## Appendix A. Franck–Condon band shape of a hydrogen-bonded X–H stretch

### A.1 Model and result

The X–H stretch is a harmonic oscillator of reduced mass $\mu$. Its angular frequency $\omega_b+bx$, with $b>0$, depends linearly on the displacement $x$ of the X···Y mode, which is harmonic with mass $M$ and angular frequency $\Omega$. In the adiabatic separation the X–H quantum number $v$ is conserved and $x$ moves in the potential

$$U_v(x)=\tfrac12M\Omega^2x^2+\left(v+\tfrac12\right)\hbar(\omega_b+bx).$$

The minimum of $U_0$ lies at $x_0=-\hbar b/(2M\Omega^2)$. We measure $Q=x-x_0$ from this minimum, so that

$$\omega_{\rm XH}(Q)=\omega_0+bQ,\qquad \omega_0=\omega_b-S\Omega,\qquad S=\frac{\hbar b^2}{2M\Omega^3}.\tag{A1}$$

Put $Q=(\hbar/2M\Omega)^{1/2}(a+a^\dagger)$ and $\lambda=\sqrt S$, which makes $bQ=\lambda\Omega(a+a^\dagger)$. Divided by $\hbar$ and counted from the lowest level, the X···Y Hamiltonians for $v=0$ and $v=1$ are

$$h_0=\Omega a^\dagger a,\qquad h_1=h_0+\omega_0+\lambda\Omega(a+a^\dagger).\tag{A2}$$

Initially $v=0$, and the eigenstates $|n\rangle$ of $h_0$ have populations $p_n=(1-z)z^n$, where $z=e^{-\hbar\Omega/k_BT}$. We write $\bar n=z/(1-z)$ and $C=2\bar n+1=\coth(\hbar\Omega/2k_BT)$.

The transition moment is taken to be independent of $Q$ (Condon premise). The band shape is the distribution of its square, normalised to unit area and without the frequency prefactors of a cross section:

$$F(\omega)=\sum_{n,k}p_n\,|\langle\psi_k|n\rangle|^2\,\delta(\omega-E_k+n\Omega),\qquad h_1\psi_k=E_k\psi_k.\tag{A3}$$

Both routes below lead to the Maréchal–Witkowski progression

$$F(\omega)=\sum_{m=-\infty}^{\infty}w_m\,\delta(\omega-\omega_0+S\Omega-m\Omega),\qquad w_m=e^{-SC}z^{-m/2}I_m\!\left(2S\sqrt{\bar n(\bar n+1)}\right),\tag{A4}$$

where $I_m$ is the modified Bessel function. At $T=0$ the weights are $e^{-S}S^m/m!$ for $m\ge0$ and zero for $m<0$. The centre of gravity, variance and third central moment, which are the first three cumulants, are

$$\kappa_1=\omega_0,\qquad \kappa_2=S\Omega^2\coth\frac{\hbar\Omega}{2k_BT},\qquad \kappa_3=S\Omega^3.\tag{A5}$$

**Davydov coupling.** We model the cyclic acetic acid dimer as two O–H···O bonds exchanged by inversion, with independent, identical X···Y oscillators $Q_1$ and $Q_2$. The state $|1\rangle$ has one X–H quantum in bond 1, $|2\rangle$ is its inversion image, and a constant matrix element $\hbar V$ couples them. In this basis the Hamiltonian is $\Omega(a_1^\dagger a_1+a_2^\dagger a_2)+\omega_0+b\,\mathrm{diag}(Q_1,Q_2)+V\sigma_x$, where $\sigma_x$ and $\sigma_z$ denote Pauli matrices. With $a_\pm=(a_1\pm a_2)/\sqrt2$ and $g=\sqrt{S/2}$ it becomes

$$h=\left[\omega_0+\Omega a_+^\dagger a_++g\Omega(a_++a_+^\dagger)\right]+\left[\Omega a_-^\dagger a_-+g\Omega(a_-+a_-^\dagger)\sigma_z+V\sigma_x\right].\tag{A6}$$

Inversion reverses a dipole and preserves a polarisability. The transition therefore prepares $|\eta\rangle=(|1\rangle+\eta|2\rangle)/\sqrt2$, with $\eta=-1$ in infrared absorption and $\eta=+1$ in Raman scattering, where $\omega$ is the Stokes shift. Both routes give for the dimer

$$\kappa_1=\omega_0+\eta V,\qquad \kappa_2=S\Omega^2C,\qquad \kappa_3=S\Omega^2(\Omega-\eta VC).\tag{A7}$$

### A.2 First route: eigenstates and overlap integrals

The unitary operator $D=e^{\lambda(a^\dagger-a)}$ satisfies $D^\dagger aD=a+\lambda$. Completing the square in (A2) gives $h_1=D^\dagger h_0D+\omega_0-S\Omega$, and hence

$$\psi_k=D^\dagger|k\rangle,\qquad E_k=\omega_0-S\Omega+k\Omega.$$

A transition $n\to k=n+m$ thus lies at $\omega_0-S\Omega+m\Omega$. Its amplitude follows from the normally ordered form $D=e^{-S/2}e^{\lambda a^\dagger}e^{-\lambda a}$ on inserting number states $|j\rangle$ between the exponentials:

$$\langle k|D|n\rangle=e^{-S/2}\sqrt{k!\,n!}\sum_{j=0}^{\min(k,n)}\frac{(-1)^{n-j}\lambda^{k+n-2j}}{j!\,(k-j)!\,(n-j)!}.$$

For $m\ge0$ the sum is proportional to an associated Laguerre polynomial, and

$$|\langle n+m|D|n\rangle|^2=e^{-S}S^m\frac{n!}{(n+m)!}\left[L_n^{(m)}(S)\right]^2.\tag{A8}$$

At $T=0$ the initial state is $n=0$, and $L_0^{(m)}=1$ gives the Poisson weights. For $T>0$ we use the Hille–Hardy formula, valid for $0<z<1$:

$$\sum_{n=0}^\infty\frac{n!\,z^n}{(n+m)!}\left[L_n^{(m)}(S)\right]^2=\frac{e^{-2Sz/(1-z)}}{(1-z)\,S^mz^{m/2}}\,I_m\!\left(\frac{2S\sqrt z}{1-z}\right).$$

Multiplication by $(1-z)e^{-S}S^m$ gives the weights (A4), because $\sqrt z/(1-z)=\sqrt{\bar n(\bar n+1)}$. The squared overlap is symmetric in $k$ and $n$, so $w_{-m}=z^mw_m$. Since $I_{-m}=I_m$, this extends (A4) to negative $m$.

**Moments.** Let $K$ be a real symmetric tridiagonal matrix, and weight each eigenvalue by the squared $n$th component of its normalised eigenvector. By closure, the $r$th moment of this distribution about $K_{nn}$ is $\langle n|(K-K_{nn})^r|n\rangle$. The mean is therefore $K_{nn}$, and

$$\kappa_2^{(n)}=\sum_\pm K_{n,n\pm1}^2,\qquad \kappa_3^{(n)}=\sum_\pm K_{n,n\pm1}^2\left(K_{n\pm1,n\pm1}-K_{nn}\right).\tag{A9}$$

The matrix of $h_1$ has diagonal elements $\omega_0+n\Omega$ and off-diagonal elements $\lambda\Omega\sqrt{n+1}$. After subtraction of the initial frequency $n\Omega$, the lines starting from level $n$ have centre $\omega_0$, variance $S\Omega^2(2n+1)$ and third central moment $S\Omega^3$. The centre is the same for each $n$, so averaging these moments with $p_n$ gives (A5).

**Dimer.** The two brackets of (A6) commute and the initial ensemble factorises, so the band is a convolution of two spectra. The first bracket is the problem just solved, with $S/2$ in place of $S$. The second commutes with the parity $\sigma_x(-1)^{a_-^\dagger a_-}$, whose eigenvalues are $s=\pm1$. In the basis with $n$ quanta of the minus mode and $\sigma_x=s(-1)^n$, each parity block is tridiagonal:

$$K^{(s)}_{nn}=n\Omega+s(-1)^nV,\qquad K^{(s)}_{n,n+1}=g\Omega\sqrt{n+1}.\tag{A10}$$

The prepared state $|n\rangle|\eta\rangle$ belongs to the block $s=\eta(-1)^n$. If that block has eigenvalues $\varepsilon_j^{(s)}$ and eigenvector components $c_{jn}^{(s)}$, the lines lie at

$$\omega=\omega_0-\tfrac12S\Omega+(m-n)\Omega+\varepsilon_j^{(s)}\quad\text{with weights}\quad p_n\,w_m(S/2)\,\big|c_{jn}^{(s)}\big|^2.\tag{A11}$$

The diagonal element of the prepared state is $n\Omega+\eta V$, and those of its neighbours differ from it by $\pm\Omega-2\eta V$. By (A9), the second bracket contributes the thermally averaged cumulants $\eta V$, $g^2\Omega^2C$ and $g^2\Omega^2(\Omega-2\eta VC)$. The first contributes $\omega_0$, $g^2\Omega^2C$ and $g^2\Omega^3$. Cumulants add under convolution, and $2g^2=S$ gives (A7).

### A.3 Second route: time correlation function

Writing the delta function in (A3) as a Fourier integral removes the final states:

$$F(\omega)=\frac1{2\pi}\int_{-\infty}^\infty e^{i\omega t}G(t)\,dt,\qquad G(t)=\left\langle e^{ih_0t}e^{-ih_1t}\right\rangle.$$

The brackets denote the thermal average over $h_0$, and $G(-t)=G(t)^*$. The operator $\mathcal U=e^{i\omega_0t}e^{ih_0t}e^{-ih_1t}$ obeys $i\dot{\mathcal U}=bQ(t)\,\mathcal U$, with $bQ(t)=\lambda\Omega(ae^{-i\Omega t}+a^\dagger e^{i\Omega t})$. For $t>0$, with $\mathcal T$ denoting time ordering,

$$G(t)=e^{-i\omega_0t}\left\langle\mathcal T\exp\left[-i\int_0^t bQ(t')\,dt'\right]\right\rangle.$$

The thermal state of a harmonic oscillator is Gaussian, so Wick's theorem applies. Odd orders vanish, and even orders factorise into the pair correlation

$$f(\tau)=b^2\langle Q(\tau)Q(0)\rangle=S\Omega^2\left[(\bar n+1)e^{-i\Omega\tau}+\bar n\,e^{i\Omega\tau}\right].$$

Each time-ordered pair, integrated over both of its times, gives $2\phi(t)$, where

$$\phi(t)=\int_0^t(t-\tau)f(\tau)\,d\tau=S\left[(\bar n+1)(1-e^{-i\Omega t})+\bar n(1-e^{i\Omega t})-i\Omega t\right].$$

Order $2r$ has $(2r-1)!!$ pairings and the prefactor $(-i)^{2r}/(2r)!$, so it equals $(-\phi)^r/r!$. The series sums to $e^{-\phi}$, and

$$\ln G(t)=-i(\omega_0-S\Omega)t+S(\bar n+1)(e^{-i\Omega t}-1)+S\bar n\,(e^{i\Omega t}-1).\tag{A12}$$

Expand $G$ in powers of $e^{-i\Omega t}$ and $e^{i\Omega t}$. The coefficient of $e^{-i(\omega_0-S\Omega+m\Omega)t}$ is

$$w_m=e^{-SC}\sum_{l\ge\max(0,-m)}\frac{[S(\bar n+1)]^{l+m}\,(S\bar n)^l}{(l+m)!\;l!}.$$

At $T=0$ the terms with $l>0$ vanish, leaving the Poisson weights. For $T>0$, extracting the factor $[(\bar n+1)/\bar n]^{m/2}=z^{-m/2}$ leaves the power series of $I_m$, which establishes (A4).

**Moments.** The cumulants are defined by $\ln G=\sum_r\kappa_r(-it)^r/r!$. From (A12),

$$\kappa_1=\omega_0-S\Omega+S\Omega=\omega_0,\qquad \kappa_r=S\Omega^r\left[\bar n+1+(-1)^r\bar n\right]\quad(r\ge2).$$

These include (A5). The shift $-S\Omega$ of the $m=0$ line is cancelled in $\kappa_1$ by the mean displacement $S\Omega$ along the progression.

**Dimer.** We include $V\sigma_x$ in the unperturbed Hamiltonian. With $Q_\pm=(Q_1\pm Q_2)/\sqrt2$, the perturbation in the interaction picture is

$$\frac b{\sqrt2}\left[Q_+(t)+Q_-(t)\,\sigma_z(t)\right],\qquad \sigma_z(t)=e^{iV\sigma_xt}\sigma_ze^{-iV\sigma_xt}.$$

Since $\sigma_z|\eta\rangle=|-\eta\rangle$, we have $\langle\eta|\sigma_z(\tau)\sigma_z(0)|\eta\rangle=e^{2i\eta V\tau}$. The two modes are uncorrelated, so the pair correlation of the perturbation is

$$f_\eta(\tau)=\tfrac12f(\tau)\left(1+e^{2i\eta V\tau}\right).$$

Odd orders again vanish, and the fourth order contains four time integrations. Therefore

$$\ln G_\eta(t)=-i(\omega_0+\eta V)t-\int_0^t(t-\tau)f_\eta(\tau)\,d\tau+O(t^4).$$

Comparing powers of $t$ gives $\kappa_1=\omega_0+\eta V$, $\kappa_2=f_\eta(0)=S\Omega^2C$ and $\kappa_3=if_\eta'(0)=S\Omega^3-\eta VS\Omega^2C$. This is (A7).

### A.4 Deuteration and a model dimer

We take the X–H force constant $\mu(\omega_b+bx)^2$ to be independent of isotope and hold $M$ and $\Omega$ fixed. Then $\omega_b$ and $b$ scale as $\mu^{-1/2}$. With $\rho=\mu_{\rm H}/\mu_{\rm D}$, (A1) gives

$$S_{\rm D}=\rho S_{\rm H},\qquad \omega_{0,\rm D}=\sqrt\rho\,(\omega_{0,\rm H}+S_{\rm H}\Omega)-S_{\rm D}\Omega.$$

For an infinitely heavy X and a deuterium mass twice that of hydrogen, $\rho=1/2$: $S$ and the variance both halve. With masses of 16, 1 and 2 amu for O, H and D, $\rho$ is 0.529.

Frequencies are now quoted as wavenumbers, that is, divided by $2\pi c$. For the O–H dimer we assume $\omega_0$ = 3000 cm⁻¹, $\Omega$ = 150 cm⁻¹, $M$ = 30 amu, $b$ = 3000 cm⁻¹ Å⁻¹ and $V$ = −80 cm⁻¹. We also assume that $V$ is multiplied by $\sqrt\rho$ when both bonds are deuterated. The following values, from (A7) and (A11), belong to this model and not to acetic acid itself.

| Quantity | O–H dimer | O–D dimer |
|---|---|---|
| $S$ | 1.50 | 0.793 |
| Infrared centre (cm⁻¹) | 3080 | 2286 |
| Raman centre (cm⁻¹) | 2920 | 2169 |
| $\sqrt{\kappa_2}$ at $T=0$ (cm⁻¹) | 184 | 134 |
| $\sqrt{\kappa_2}$ at 300 K (cm⁻¹) | 313 | 227 |
| Infrared $\kappa_3/\kappa_2^{3/2}$ at 300 K | −0.0904 | −0.0284 |
| Raman $\kappa_3/\kappa_2^{3/2}$ at 300 K | 0.421 | 0.483 |
| Lowest infrared line at $T=0$ (cm⁻¹) | 2776 | 2121 |
| Weight of that line | 0.119 | 0.273 |
| Lowest Raman line at $T=0$ (cm⁻¹) | 2741 | 2073 |
| Weight of that line | 0.338 | 0.565 |

The Davydov coupling separates the infrared and Raman centres by $2|V|$ and leaves the variance unchanged. In both model dimers the lowest lines of the two spectra are closer together than the centres. At 300 K the infrared bands have $\eta VC>\Omega$, which makes their third central moment negative.

The infrared and Raman bands of the two model dimers are compared in the figure through their skewness $\kappa_3/\kappa_2^{3/2}$, calculated from (A7) as a function of temperature with $S$, $\Omega$ and $V$ held at the values above. All four bands are skewed towards high frequency at low temperature, and the Raman bands remain so on heating. The infrared skewness changes sign where $|V|C=\Omega$, at 181 K for the O–H dimer and at 264 K for the more weakly coupled O–D dimer.

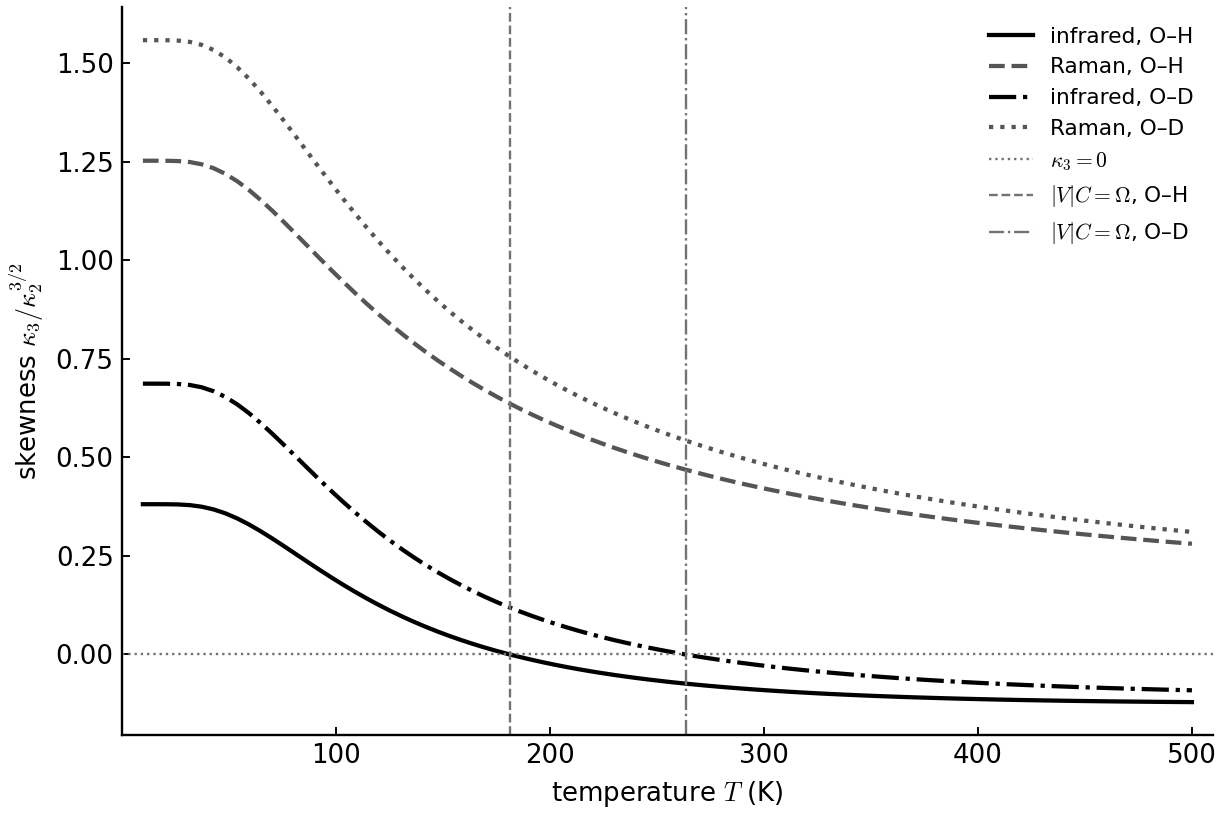

### A.5 What each route assumes

**Shared premises.** Both routes start from (A2) and (A3). They assume adiabatic separation, an X–H frequency linear in $Q$, an undamped harmonic X···Y mode, a constant transition moment and thermal equilibrium within $v=0$. The statement $\kappa_1=\omega_0$ uses the convention that $Q$ is measured from the minimum of $U_0$, which includes the X–H zero-point energy. For the dimer both routes add inversion symmetry, independent X···Y oscillators and a constant $V$ acting within the states with one X–H quantum.

**First route.** The eigenstates $\psi_k$ are displaced copies of $|k\rangle$ because $U_0$ and $U_1$ have equal curvature. Boltzmann populations are needed for the Hille–Hardy sum, but (A9) holds level by level. For a single bond with arbitrary populations $p_n$ of finite mean $\langle n\rangle$, the centre is therefore still $\omega_0$ and the variance is $S\Omega^2(2\langle n\rangle+1)$. In the dimer, the equivalence of the two bonds supplies the parity behind (A10), and diagonalising its blocks gives the individual lines.

**Second route.** No eigenstate of $h_1$ is used. The premise that sums the series is that the frequency fluctuation $bQ(t)$ is stationary and Gaussian with zero mean. The form $G=e^{-i\omega_0t-\phi}$, with $\phi$ the integral of $f$ given above, thus also holds when $Q$ is a linear combination of harmonic modes in thermal equilibrium. The equal spacing in (A4) follows from the further premise that $f$ contains a single frequency $\Omega$. In the dimer the operators $\sigma_z(t)$ at different times do not in general commute, and the route uses the expansion through $t^3$, which determines the three cumulants (A7) for any $V$.